# Deposition noise and the logarithmic coarsening of one-dimensional mounds

## Problem

Elongated mounds on GaAs(001) are modelled as parallel ridges whose height $h(x,t)$ varies across the ridges and is uniform over a length $L$ along them. In the frame that rises with the mean growth rate $v$,

$$\partial_t h=-\partial_x J+\eta,\qquad J=\nu m\left(1-\frac{m^2}{m_0^2}\right)+K\,\partial_x^2 m,\qquad m=\partial_x h. \tag{1}$$

The constants $\nu$, $K$ and $m_0$ are positive. The first term of $J$ is the uphill current, the second gives the smoothing term $-K\,\partial_x^4h$, and $\eta$ is the fluctuation of the deposition rate. For $\eta=0$ the mound spacing grows at late times as $\sqrt{2K/\nu}\,\ln t$. Examine the assumption $\eta=0$.

(a) Reduce Eq. (1) to an equation of motion for one valley, keeping $\eta$.

(b) Derive the logarithmic law and identify the step that uses $\eta=0$.

(c) Find the strength of the deposition noise and the parameter that measures its effect.

(d) Derive the first correction to the mound spacing.

(e) Evaluate the correction for a model ridge pattern.

## Premises

Write $\xi=\sqrt{2K/\nu}$, and let $\Gamma$ be the noise strength, defined in Eq. (7).

1. **Cell.** We consider the interval $0\le x\le\lambda$ between two neighbouring summits, with one valley at $x=l$. The ends are fixed and closed, $m=J=0$, with or without noise. Mirror images of the cell form an array of mounds of widths $2l$ and $2(\lambda-l)$, so the mean spacing is $\lambda$. A mound disappears when the valley reaches a summit.
2. **Wide facets.** We take $\lambda\gg\xi$ and describe the surface as a superposition of slope kinks, with the valley position and the mean height as its variables. Terms of relative order $\xi/\lambda$ are kept. Terms of relative order $\xi^2/\lambda^2$ and higher powers of the exponential kink overlap are dropped.
3. **Noise.** The noise comes from the random arrival of material, and the current $J$ carries none. We take $\Gamma\ll\nu m_0^2\xi$ and drop the deformation of the kinks by the noise.
4. **Spacing at time $t$.** The valley starts off centre by a fixed multiple of $\xi$, the same for every $\lambda$. The spacing $\lambda(t)$ is defined as the size of the cell whose mean lifetime equals $t$.

## Solution

### (a) Motion of a valley

A stationary profile in a closed cell has $J=0$. Since $(\tanh z)''=-2\tanh z\,(1-\tanh^2 z)$ and $K=\nu\xi^2/2$, this equation has the kink solutions $m=\pm m_0\tanh[(x-x_0)/\xi]$. The upper sign is a valley and the lower sign a summit. The slope in the cell is therefore

$$m=m_0\left[\tanh\frac{x-l}{\xi}-\tanh\frac{x}{\xi}-\tanh\frac{x-\lambda}{\xi}\right].$$

Put $z=(x-l)/\xi$ and $l=\lambda/2+u$. Moving the valley at fixed mean height changes the surface by

$$\varphi(x)=\frac{\partial h}{\partial l}=-m_0\left(\tanh z+\frac{2u}{\lambda}\right),$$

where the constant $2u/\lambda$ makes $\int_0^\lambda\varphi\,dx=0$. Multiply Eq. (1) by $\varphi$ and integrate over the cell. The mean height drops out, and the boundary term of the integration by parts vanishes because $J=0$ at the ends:

$$M\dot u=f+\zeta,\qquad M=\int_0^\lambda\varphi^2dx,\quad f=\int_0^\lambda J\,\partial_x\varphi\,dx,\quad \zeta=\int_0^\lambda\varphi\,\eta\,dx. \tag{2}$$

With $\tanh^2z=1-\operatorname{sech}^2z$, the friction coefficient is

$$M=m_0^2\left(\lambda-2\xi-\frac{4u^2}{\lambda}\right).$$

For $u$ of order $\xi$ the last term is of relative order $\xi^2/\lambda^2$, so premise 2 gives $M=m_0^2(\lambda-2\xi)$.

The factor $\partial_x\varphi=-(m_0/\xi)\operatorname{sech}^2z$ confines the force integral to the neighbourhood of the valley. There $m=m_0(\tanh z+\delta)$, where the tails of the two summits contribute

$$\delta=2e^{-2x/\xi}-2e^{-2(\lambda-x)/\xi}.$$

These tails obey $K\,\partial_x^2\delta=2\nu\delta$. To first order in $\delta$ the current is

$$J=\nu m_0\left[(1-3\tanh^2z)+2\right]\delta=3\nu m_0\,\delta\,\operatorname{sech}^2z.$$

Using $\int_{-\infty}^{\infty}e^{\pm2z}\operatorname{sech}^4z\,dz=8/3$, we obtain

$$f=-16\nu m_0^2\left[e^{-2l/\xi}-e^{-2(\lambda-l)/\xi}\right]=32\nu m_0^2\,e^{-\lambda/\xi}\sinh\frac{2u}{\xi}. \tag{3}$$

Each summit attracts the valley with a force that falls exponentially with distance, so the net force points to the nearer summit. In terms of $y=2u/\xi$, Eq. (2) becomes

$$\dot y=\omega\sinh y+\frac{2\zeta}{M\xi},\qquad \omega=\frac{64\,\nu\,e^{-\lambda/\xi}}{\xi(\lambda-2\xi)}. \tag{4}$$

The rate $\omega$ can be checked without the kink superposition. Linearise the noiseless Eq. (1) about the periodic solution of $J=0$ with period $\lambda/\xi$ = 14.75, and diagonalise it in sine modes of the slope. The largest growth rate, in units of $\nu/\xi^2$, is 1.98 × 10⁻⁶; Eq. (4) gives 1.98 × 10⁻⁶.

### (b) The logarithmic law

**The assumption enters here:** setting $\eta=0$ removes $\zeta$ from Eq. (4) and leaves the exponentially weak force (3) to move the valley by itself. A valley that starts at $y_0>0$ then has the lifetime

$$T_0=\frac1\omega\int_{y_0}^\infty\frac{dy}{\sinh y}=\frac{\theta_0}{\omega},\qquad \theta_0=\ln\coth\frac{y_0}{2}.$$

The time spent beyond a large value $Y$ is $2e^{-Y}/\omega$ to leading order. The lifetime is thus accumulated at $y$ of order one, which justifies both the constant $M$ and the infinite upper limit.

With $\Lambda=\lambda/\xi$,

$$T_0=\tau\,(\Lambda-2)\,e^{\Lambda},\qquad \tau=\frac{\theta_0\,\xi^2}{64\,\nu}. \tag{5}$$

Premise 4 sets $T_0=t$. In terms of the principal branch $W$ of the Lambert function, defined by $We^W=s$ for argument $s$, the noiseless spacing is

$$\lambda_0(t)=\xi\left[2+W\!\left(\frac{t}{e^2\tau}\right)\right]=\xi\left[\ln\frac t\tau-\ln\ln\frac t\tau+o(1)\right]. \tag{6}$$

The leading term is $\sqrt{2K/\nu}\,\ln(t/\tau)$, as required. The initial offset affects $\tau$ but not the coefficient of the logarithm.

### (c) Strength of the noise

Let growth units of volume $\Omega$ arrive independently. The number landing on a strip of area $L\,\Delta x$ in a time $\Delta t$ is Poisson distributed, with mean and variance both equal to $vL\,\Delta x\,\Delta t/\Omega$. Each unit raises the strip by $\Omega/(L\,\Delta x)$, so the height increment has the variance $v\Omega\,\Delta t/(L\,\Delta x)$. In the continuum description we represent this by Gaussian white noise of zero mean:

$$\langle\eta(x,t)\,\eta(x',t')\rangle=\Gamma\,\delta(x-x')\,\delta(t-t'),\qquad \Gamma=\frac{v\Omega}{L}. \tag{7}$$

Here $\delta(\cdot)$ is the Dirac function. The definition of $\zeta$ in Eq. (2) gives $\langle\zeta(t)\zeta(t')\rangle=\Gamma M\,\delta(t-t')$. The noise term of Eq. (4) therefore has the correlation $2D\,\delta(t-t')$, with the diffusion coefficient

$$D=\frac{2\Gamma}{M\xi^2}=\frac{2\Gamma}{m_0^2\,\xi^2(\lambda-2\xi)}.$$

Both $D$ and $\omega$ are rates. Their ratio, from which $M$ cancels, measures the effect of the noise:

$$\varepsilon=\frac D\omega=\frac{\Gamma\,e^{\lambda/\xi}}{32\,\nu m_0^2\,\xi}=e^{(\lambda-\lambda_*)/\xi},\qquad \lambda_*=\xi\ln\frac{32\,\nu m_0^2\,\xi}{\Gamma}. \tag{8}$$

The diffusion coefficient falls algebraically with the spacing, whereas the force falls exponentially. For any $\Gamma>0$, however small, $\varepsilon$ therefore reaches one at the finite spacing $\lambda_*$. The assumption $\eta=0$ amounts to the condition $\varepsilon\ll1$, which is more restrictive than premise 3 by a factor of order $e^{\lambda/\xi}$.

### (d) First correction

With noise the valley can reach either summit. Its mean lifetime $T(y)$, for a start at $y$, obeys the backward equation for the mean first-passage time, $DT''+\omega\sinh y\;T'=-1$. For $\theta=\omega T$ this reads

$$\varepsilon\,\theta''+\sinh y\;\theta'=-1,\qquad \theta'(0)=0,\qquad \theta(\infty)=0. \tag{9}$$

The condition at $y=0$ expresses the mirror symmetry of the cell. The integrating factor $e^{\cosh y/\varepsilon}$ gives

$$-\theta'(y)=\frac1\varepsilon\int_0^y\exp\frac{\cosh s-\cosh y}{\varepsilon}\,ds. \tag{10}$$

At fixed $y>0$ and $\varepsilon\to0$, this integral is dominated by its upper end and has an asymptotic expansion in powers of $\varepsilon$. Inserting $\theta=\theta_0+\varepsilon\theta_1+\varepsilon^2\theta_2+\dots$ into Eq. (9) gives

$$\theta_0'=-\frac1{\sinh y},\qquad \theta_{n+1}'=-\frac{\theta_n''}{\sinh y}.$$

The next two derivatives are

$$\theta_1'=-\frac{\cosh y}{\sinh^3y},\qquad \theta_2'=-\frac{2}{\sinh^3y}-\frac{3}{\sinh^5y}.$$

Integrating inward from infinity, we recover $\theta_0=\ln\coth(y/2)$ and find

$$\theta_1=\frac{1}{2\sinh^2y},\qquad \theta_2=\frac{3\cosh y}{4\sinh^4y}-\frac{\cosh y}{8\sinh^2y}+\frac{\theta_0}{8}.$$

From here on the $\theta_n$ denote their values at $y_0$. The mean lifetime is

$$T=T_0\left[1+b\,\varepsilon+O(\varepsilon^2)\right],\qquad b=\frac{\theta_1}{\theta_0}=\frac{1}{2\theta_0\sinh^2y_0}. \tag{11}$$

Since $b>0$, weak noise lengthens the mean lifetime. The sign follows from the convexity of the noiseless lifetime, $\theta_0''=\cosh y/\sinh^2y>0$: a displacement toward the centre costs more time than an equal displacement away from it saves.

To find the spacing, put $\lambda=\lambda_0+\Delta\lambda$ in $T=t$ and expand to first order:

$$\frac{d\ln T_0}{d\lambda}\,\Delta\lambda+b\,\varepsilon=0,\qquad \frac{d\ln T_0}{d\lambda}=\frac{\lambda_0-\xi}{\xi(\lambda_0-2\xi)}.$$

On the noiseless curve $\omega=\theta_0/t$, so that

$$\varepsilon=\frac{Dt}{\theta_0}=\frac{2\Gamma t}{\theta_0\,m_0^2\,\xi^2(\lambda_0-2\xi)}.$$

Combining these relations, and writing $\Gamma t=\Omega H/L$ with the deposited thickness $H=vt$, gives the first correction:

$$\boxed{\;\Delta\lambda=-\frac{\Omega H}{L\,m_0^2\,\xi\,(\lambda_0-\xi)\,\theta_0^2\sinh^2y_0}\;} \tag{12}$$

It holds under premises 1 to 4 for $\varepsilon\ll1$ at fixed $y_0$. Its magnitude grows as $t/\ln t$, while $\lambda_0$ grows as $\ln t$.

The sign of Eq. (12) belongs to weak noise. For $0\le s\le y$, convexity gives $\cosh s-\cosh y\le-(1-s/y)(\cosh y-1)$. Inserting this into Eq. (10) and integrating yields the bound

$$\theta(y_0)\le\int_{y_0}^\infty\frac{y\left[1-e^{-(\cosh y-1)/\varepsilon}\right]}{\cosh y-1}\,dy. \tag{13}$$

The right side decreases monotonically to zero as $\varepsilon$ grows. Within Eq. (4), sufficiently strong noise therefore shortens the lifetime below $T_0$.

### (e) Size of the correction

Take a growth rate $v$ = 0.3 nm/s. The following parameters are assumed, so the results describe the model ridge pattern and are not measured properties of GaAs(001):

- uphill coefficient $\nu$ = 100 nm²/s;
- smoothing coefficient $K$ = 20000 nm⁴/s;
- selected slope $m_0$ = 0.02;
- volume of a growth unit $\Omega$ = 0.05 nm³;
- uniform ridge length $L$ = 500 nm;
- initial offset $y_0$ = 1.

They give $\xi$ = 20 nm, $\tau$ = 0.0482 s and $\Gamma$ = 3.00 × 10⁻⁵ nm³/s. The ratio $\Gamma/(\nu m_0^2\xi)$ is 3.75 × 10⁻⁵, so premise 3 is met. The expansion coefficients are $\theta_0$ = 0.772, $\theta_1$ = 0.362 and $\theta_2$ = 0.564, and hence $b$ = 0.469.

The table follows from Eqs. (6), (8), (11) and (12). Its last column is the second-order term of the lifetime divided by the first-order term.

| $t$ (s) | $H$ (nm) | $\lambda_0$ (nm) | $\varepsilon$ | $b\varepsilon$ (%) | $\Delta\lambda$ (nm) | $\varepsilon\theta_2/\theta_1$ |
|---|---|---|---|---|---|---|
| 3000 | 900 | 182 | 0.0103 | 0.483 | −0.0846 | 0.0160 |
| 10000 | 3000 | 203 | 0.0298 | 1.40 | −0.249 | 0.0464 |
| 30000 | 9000 | 223 | 0.0798 | 3.74 | −0.675 | 0.124 |

In all three rows the noise reduces the spacing by less than one percent. The largest relative reduction, in the last row, is 0.30 %. By Eq. (12) the shift is proportional to $1/L$, so a ridge that is uniform over a shorter length averages the flux less well and has a larger correction.

The parameter $\varepsilon$ reaches one at $\lambda_*$ = 273 nm. The noiseless law arrives at this spacing after 4.80 × 10⁵ s, or a deposited thickness of 1.44 × 10⁵ nm. At $\varepsilon$ = 10, which corresponds to a spacing of 319 nm, the bound (13) gives $\theta\le$ 0.689. This is below $\theta_0$, so the effect of the noise on the lifetime has changed sign by that spacing.

The rates $\omega$ and $D$, whose ratio is $\varepsilon=D/\omega$, are plotted against the spacing for the parameters above. The drift rate $\omega$ falls exponentially while $D$ falls only algebraically, so the curves cross at $\lambda_*$ = 273 nm, and the assumption $\eta=0$ holds only well to the left of the crossing. Shortening the ridge from $L$ = 500 nm to 50 nm raises $D$ tenfold but lowers the crossing by only 46 nm.

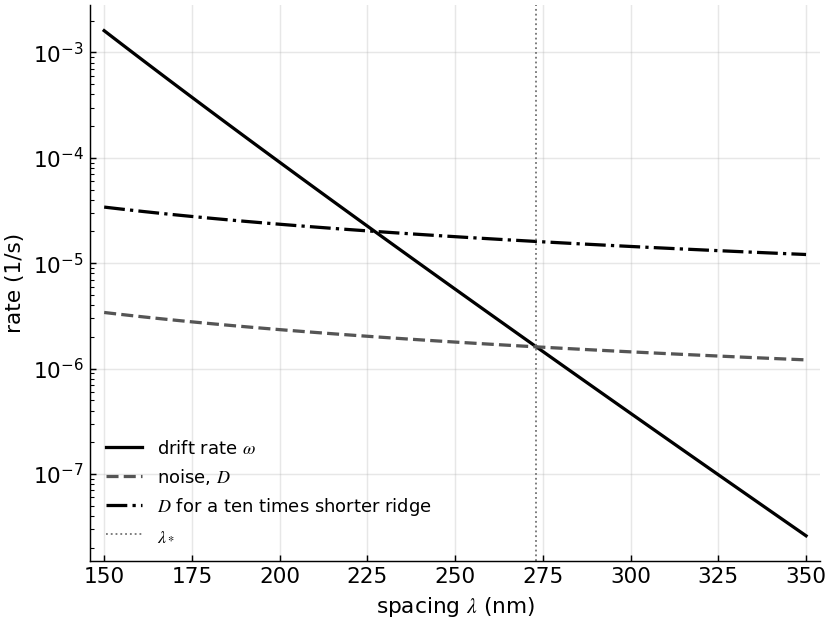

For this model, the law $\lambda\simeq\sqrt{2K/\nu}\,\ln(t/\tau)$ is thus the leading behaviour in the window $\lambda\gg\xi$, $e^{(\lambda-\lambda_*)/\xi}\ll1$. Inside that window, deposition noise shifts the spacing by the amount given in Eq. (12).